When two percentages share the same total, plotting one against the other can reveal a third quantity that neither axis shows. Here the total is an atom's Gaunt energy: the magnetic part of the interaction between its electrons, which comes from their currents. A further part of the interaction, the gauge term, cancels some of it.

The two axes come from different operations. The horizontal one is bookkeeping: split the Gaunt energy into contributions from pairs of orbitals, and add up those whose partners belong to different subshells, such as 1s with 2s. The vertical one needs a second energy, that of the gauge term, and says how much of the Gaunt energy it removes.

One rule connects them. The gauge term acts only where the current between two orbitals has a divergence. Within one subshell it has none, so all the cancellation happens in the pairs counted on the horizontal axis. Height divided by horizontal position is therefore the fraction cancelled *inside those pairs*:

$$\frac{\text{cancelled energy}/\text{total}}{\text{different-subshell energy}/\text{total}}=\frac{\text{cancelled energy}}{\text{different-subshell energy}}$$

On the graph, this is the slope of a line from the origin to an atom's point.

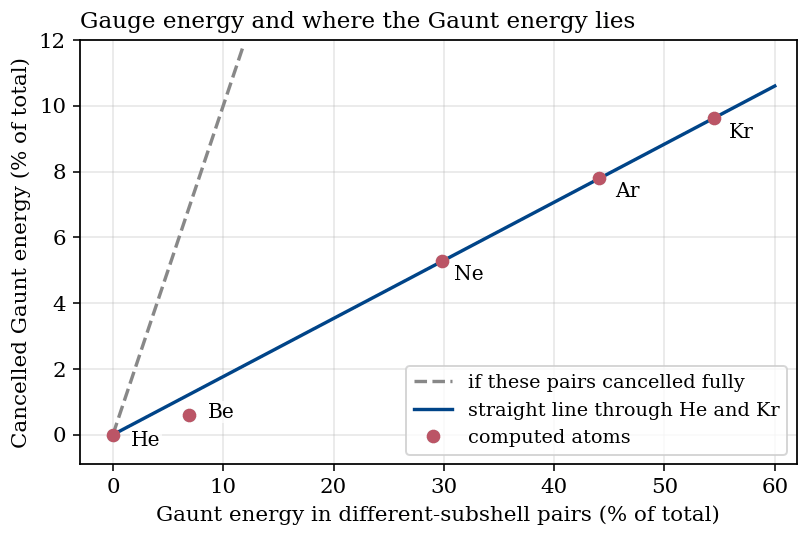

**1. Find the ceiling.** On the grey dashed line the slope is 1: all the Gaunt energy in different-subshell pairs is cancelled. With equal scales this line would rise at 45°. Here one per cent is drawn about three times as long upwards as sideways, so every slope looks steeper than it is. Take slopes from the tick labels, not from the angle.

**2. Measure the slope.** Follow the blue line to 40 on the horizontal axis, read its height and divide by 40. You should find a little under one fifth. Most of the Gaunt energy survives even in pairs where cancellation is allowed, because the gauge term removes only the longitudinal part of the current's contribution.

**3. Ask which points test the line.** It was drawn through He and Kr, so these two must lie on it. Helium has only one subshell, which puts it at the origin whatever the slope. The real tests are the other three atoms, and two of them pass.

**4. Separate the causes.** From Ne to Kr, the horizontal position grows from about 30 to about 55, a factor of 1.8. Check that the height grows by the same factor. The cancellation becomes more important because more of the energy lies between subshells, while the pairs themselves cancel no more effectively.

**5. Use the exception.** Compare beryllium's height with that of the blue line directly above it. The ratio tells you how effective its pairs are compared with krypton's. The common slope of the heavier atoms is thus no universal constant.

These values are for closed-shell atoms, calculated with Dirac orbitals in a local potential and without electron correlation.